Critical fluctuations and the squeezing limit of a degenerate OPO

Model and dimensional analysis

A degenerate optical parametric oscillator (OPO) has a signal mode a and a pump mode b of angular frequency ω_p, coupled by H = (iħχ/2)(b a†² − b† a²). Both are resonant, and each decays through one port, with amplitude rates γ and γ_p. The signal input is vacuum; the pump input is coherent, with power P. The three rates and the drive form three pure numbers:

• N = (γ/χ)², the pump photon number at threshold, where the gain χb equals γ.
• r = γ_p/γ.
• δ = 1 − √(P/P_th), the distance below the threshold power P_th.

Sustaining N pump photons takes an input flux γ_p N/2, so the product M = rN is

M = 2P_th/(ħω_p γ).

Write a = (x + iy)/2, b = (1 − δ)√N + (u + iv)/2 and τ = γt. Our premise is the truncated Wigner approximation: the quadratures are classical variables of vacuum variance 1, driven by independent white noises ξ of unit spectral density:

dx/dτ = −δx + (ux + vy)/(2√N) + √2 ξ_x
dy/dτ = −(2 − δ)y + (vx − uy)/(2√N) + √2 ξ_y
du/dτ = −ru − (x² − y²)/(4√N) + √(2r) ξ_u
dv/dτ = −rv − xy/(2√N) + √(2r) ξ_v

The output quadrature is y_out = √2 y − ξ_y. Its zero-frequency spectral density V equals 1 for vacuum. We take N ≫ 1, M ≫ 1 and |δ| ≪ 1. For δ > 0 the linear terms give ⟨x²⟩ = 1/δ and V = δ²/(2 − δ)².

The amplified quadrature

Let the pump relax much faster than x. For x² ≫ 1 the terms in y drop out of the x and u equations, and u follows −x²/(4r√N). This depletes the gain by s = x²/(8M). Pump noise enters the x equation with strength 4s, against 2 for the signal noise, and is dropped for s ≪ 1:

dx/dτ = −δx − x³/(8M) + √2 ξ_x.

The stationary Fokker–Planck solution is

W(x) ∝ exp[−δx²/2 − x⁴/(32M)].

Substituting x = (32M)^(1/4) z turns the exponent into −Δz² − z⁴, with Δ = δ/δ_c and critical width δ_c = (8M)^(−1/2). Hence

⟨x²⟩ = √(32M) f(Δ), where f = ⟨z²⟩.

Since x relaxes at a rate of order max(|δ|, δ_c), a fast pump means that r greatly exceeds this rate. Three regimes meet at |Δ| ≈ 1:

• Below threshold, Δ ≫ 1: expanding exp(−z⁴) gives f ≈ (1 − 3/Δ²)/(2Δ).
• Critical, |Δ| ≪ 1: expanding exp(−Δz²) gives f ≈ f₀ − (1/4 − f₀²)Δ, with f₀ = Γ(3/4)/Γ(1/4) = 0.338.
• Above threshold, −Δ ≫ 1: expanding about the peaks at z² = |Δ|/2 gives f ≈ (|Δ|/2)(1 − 1/Δ²).

At threshold the exponent is purely quartic and ⟨x²⟩ = 1.91 √M, which grows as N^(1/2) at fixed r.

The squeezed quadrature

Freeze the slow x and the value of u that follows it. The y and v equations are then linear, and their zero-frequency solution gives

V(x) = [(δ − s)² + 8s]/(2 − δ + s)².

The term 8s is pump phase noise, carried into y by the product vx. For small δ and s, V(x) ≈ δ²/4 + 2s. Averaging over W gives

V = δ²/4 + 4δ_c f(Δ).

Thus V = f₀√(2/M) at threshold and V ≈ 2|δ| for −Δ ≫ 1. For Δ ≫ 1,

V ≈ δ²/4 + 1/(4Mδ),

whose minimum lies at

δ* = (2M)^(−1/3), V_min = (3/4)(2M)^(−2/3).

At fixed r, V_min scales as N^(−2/3). The optimum has Δ* = 2(2M)^(1/6) ≫ 1, so it lies below the critical region, consistent with the expansion used.

The distance δ below threshold runs along the logarithmic axis of the figure, which compares V with its form for Δ ≫ 1 at fixed M = 1.24 × 10⁸, the value for the model microring below. The two curves agree around the minimum V_min = 1.90 × 10⁻⁶ at δ* = 0.00159. They part as δ falls toward δ_c = 3.17 × 10⁻⁵: the approximation diverges as 1/δ, while depletion makes the result with the full f(Δ) level off at the threshold value 4.29 × 10⁻⁵.

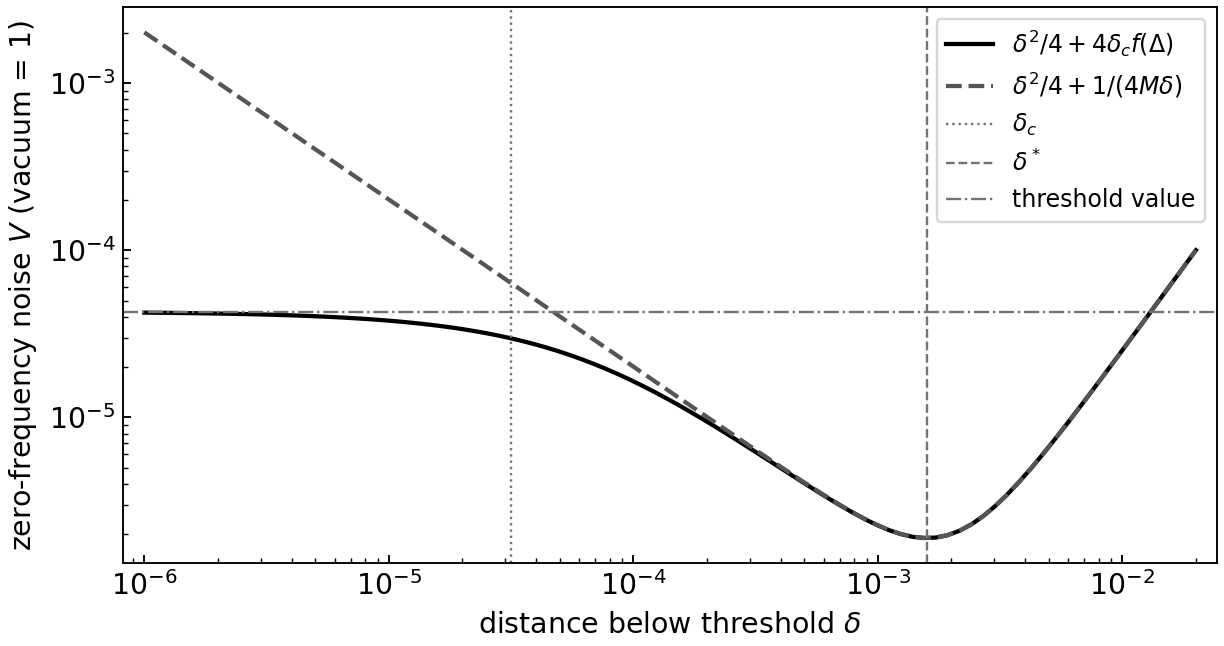

Slow pump

Now allow any r, with δ ≫ δ_c and δ ≫ N^(−1/2), so that depletion and pump noise leave the damping of x at δ. To leading order x and v are independent, with correlation functions exp(−δ|τ|)/δ and exp(−r|τ|). Their product has zero-frequency density 2/[δ(δ + r)] and enters y_out with amplitude factor 1/√(8N). Therefore

V ≈ δ²/4 + 1/[4Nδ(δ + r)].

The crossover δ* = r lies at r_c = (2N)^(−1/4). Expanding the minimum of this expression on either side gives:

• r ≫ r_c: V_min ≈ (3/4)δ*² [1 − 2δ*/(3r)].
• r ≪ r_c: V_min ≈ (1 − rN^(1/4)/2)/(2√N), near δ = N^(−1/4).

In the second case the premise δ ≫ δ_c requires r ≫ N^(−1/2). Within that window the exponent of N changes from −2/3 to −1/2.

Frequency and loss

At analysis frequency Ω, in units of γ, the linear spectrum is (δ² + Ω²)/[(2 − δ)² + Ω²]. For a fast pump and Ω ≪ min(1, r), this adds Ω²/4 to V, which doubles the minimum at Ω = √3 δ*.

If the output port supplies a fraction η of γ and absorption the rest, vacuum mixes in as at a beam splitter: V_out = 1 − η + ηV. Loss and nonlinearity contribute equally at 1 − η ≈ V_min.

Numbers for a model AlN microring

Take P_th = 10 mW, with an assumed pump wavelength of 775 nm, assumed γ/2π = 100 MHz and assumed r = 2. The results belong to this model:

• Scales: M = 1.24 × 10⁸, N = 6.21 × 10⁷ and χ/2π = 12.7 kHz.
• Pump regime: r_c = 0.00947, so the pump is fast.
• Threshold: δ_c = 3.17 × 10⁻⁵, ⟨x²⟩ = 2.13 × 10⁴ and V = 4.29 × 10⁻⁵, or 43.7 dB below vacuum.
• Optimum: δ* = 0.00159 and Δ* = 50.1, which is 0.0318 mW below threshold.
• Limit: V_min = 1.90 × 10⁻⁶, or 57.2 dB below vacuum, doubling at an analysis frequency of 276 kHz.

With an assumed η = 0.9, the loss term dominates and the optimum squeezing is 10.0 dB.